Dear colleague,

When an InxGa1−xAsyP1−y layer starts to unmix, the wave that grows first has a direction in the (x, y) plane. That direction is set by thermodynamics alone at the spinodal, and by thermodynamics and mobilities together inside it. Two composition amplitudes on one plane wave are enough to show this.

THE GENERAL STATEMENT

Let c be the vector of independent compositions. Here it is (x, y), because In and Ga share one sublattice, As and P share the other, and both sublattices stay full. Energies are counted per cation–anion pair. The free energy density is f(c) + ∇cᵀK∇c, with K symmetric and positive definite. The compositions obey ∂c/∂t = M∇²μ, where μ is the variational derivative of the free energy and M is constant, symmetric and positive definite. I take the crystal as coherent and elastically isotropic, with uniform moduli.

Insert a small wave u cos(k·r) about a uniform alloy. Its amplitude obeys

du/dt = −k² M A u, A = G + 2k²K,

where G is the Hessian of f with the elastic energy included. The growth rates are therefore the eigenvalues of −k²MA.

MA has the same eigenvalues as the symmetric matrix M^(1/2) A M^(1/2), so the rates are real. By Sylvester's law of inertia, there are as many growing modes as A has negative eigenvalues. Three consequences follow.

1. If G is positive definite, so is A, and every wave decays. If G has a negative eigenvalue, A has one too at small enough k, and a long wave grows. Coming from the stable side, the spinodal is thus the surface where det G first vanishes.

2. On that surface Gu = 0 implies MGu = 0. The marginal long wave follows the null vector of G, whatever M is.

3. Inside, the fastest wave at a given k follows the eigenvector of MA with the most negative eigenvalue. For k → 0 this becomes the eigenvector of MG.

THE SMALLEST MODEL

Take the mean composition x = y = 1/2 and write p = x − 1/2, q = y − 1/2. Let both sublattices have the same mixing parameter Λ, and let W > 0 couple them:

f = kT[x ln x + (1−x) ln(1−x) + y ln y + (1−y) ln(1−y)] + Λ[x(1−x) + y(1−y)] + Wpq + (E/2)(p + q)².

Here kT is Boltzmann's constant times temperature; k in k² is the wave number. Terms linear in p and q are left out, because their integrals vanish at fixed mean composition.

The last term is elastic. If x and y change the stress-free lattice parameter by the same relative amount η per unit composition, a plane wave stores vYη²(p + q)² per pair. Here v is the pair volume and Y is Young's modulus divided by one minus Poisson's ratio. Hence E = 2vYη².

All material parameters are assumed values of this model: Λ = 0.12 eV, W = 0.10 eV, v = 0.045 nm³, Y = 120 GPa and η = 0.05. They give E = 0.169 eV.

With K = κ times the unit matrix, differentiation gives

A = [[a, b], [b, a]], a = 4kT − 2Λ + E + 2κk², b = W + E.

The eigenvectors of A are (1, −1), with eigenvalue a − b, and (1, 1), with eigenvalue a + b. At k = 0 the first eigenvalue is 4kT − 2Λ − W. It vanishes on cooling at

kTs = (2Λ + W)/4, so Ts = 986 K.

The elastic term has dropped out, since p + q = 0 along (1, −1). The other eigenvalue stays positive at every temperature, because 2Λ < W + 2E for these parameters. So there is one spinodal temperature, and its null vector is (1, −1): x rises where y falls by the same amount.

THE TIE LINE

The tie line joins the compositions of the coexisting phases. Since Wpq = (W/2)(p + q)² − (W/2)(p² + q²), f is a sum of two identical one-variable functions, one of p and one of q, plus (1/2)(W + E)(p + q)². Below Ts each one-variable function has two equal minima at ±m, where m = s/2 and s is the positive root of

s = tanh(s Ts/T).

The last term is never negative and vanishes at q = −p. The global minima of f are therefore (m, −m) and (−m, m), which share a horizontal tangent plane. Dropping the elastic energy moves neither point. The tie line through the mean composition runs along (1, −1) at every T below Ts. At T = 600 K, m = 0.451.

THE GROWING WAVE

Let the sublattices exchange atoms independently, so M is diagonal with entries Mx and My. Apply MA to the tie-line direction:

MA(1, −1) = (a − b)(Mx, −My).

This is parallel to (1, −1) if and only if a = b or Mx = My. Otherwise the wave leaves the tie line. Write its direction as (1, −ρ). The eigenvalue equation becomes

Mx b ρ² − (Mx − My) a ρ − My b = 0,

and the eigenvalue is λ = Mx(a − bρ). The lower eigenvalue belongs to the positive root:

ρ = [(Mx − My)a + √((Mx − My)²a² + 4MxMy b²)] / (2Mx b).

The growth rate is −k²λ. At a = b the formula gives ρ = 1 for any mobilities. For a < b and Mx > My, the left side of the quadratic is negative at ρ = 0 and positive at ρ = 1, so ρ lies below 1. The wave turns towards the composition of the faster sublattice.

For numbers, set Mx = Dx/(4kT) and My = Dy/(4kT). With this choice an ideal solution without gradient or elastic energy relaxes at k²Dx and k²Dy. I assume Dx = 0.001 nm²/s, Dy = 0.0001 nm²/s and κ = 0.02 eV nm². At T = 600 K and a wavelength of 8 nm:

a = 0.160 eV, b = 0.269 eV
ρ = 0.683
growth rate = 6.96 × 10⁻⁵ s⁻¹, so the amplitude grows e-fold in 3.99 h

COMPARISON

Angles are measured below the x axis, with x and y drawn to the same scale.

Null vector of G at Ts: 45°
Tie line at 600 K: 45°
Eigenvector of MG at 600 K (k → 0): 31.6°
Eigenvector of MA at 600 K and 8 nm: 34.3°

The model thus reproduces each part of the general statement. Thermodynamics fixes the direction at the spinodal. Inside, the wave turns away from the tie line although the tie line itself has not turned.

The angle of the growing wave in the limit k → 0 is plotted against temperature up to Ts for four mobility ratios, with Λ = 0.12 eV, W = 0.10 eV and E = 0.169 eV held fixed. All four curves meet the tie line at the spinodal, whatever the mobilities. On cooling they fan out from it, towards the x axis where Mx > My and towards the y axis where My > Mx.

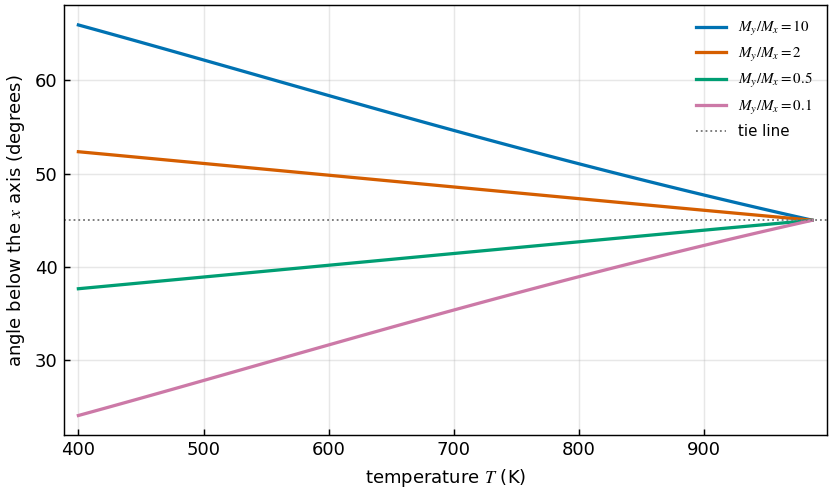

WHAT YOU COULD MEASURE

The tie-line direction carries no lattice misfit, but the growing wave does. For an x amplitude of 0.01, its stress-free misfit amplitude is ηp(1 − ρ) = 1.59 × 10⁻⁴. In this model, an early strain modulation therefore does not show that the final phases will be mismatched.

The quadratic can also be read backwards. If you measure both composition amplitudes of the dominant wave while they are still small, their ratio ρ gives the mobility ratio:

My/Mx = ρ(bρ − a)/(b − aρ), for a ≠ b.

At a = b numerator and denominator both vanish, since ρ = 1 there. The ratio ρ at that point gives no information on the mobilities; for a growing wave, which has a < b, it does.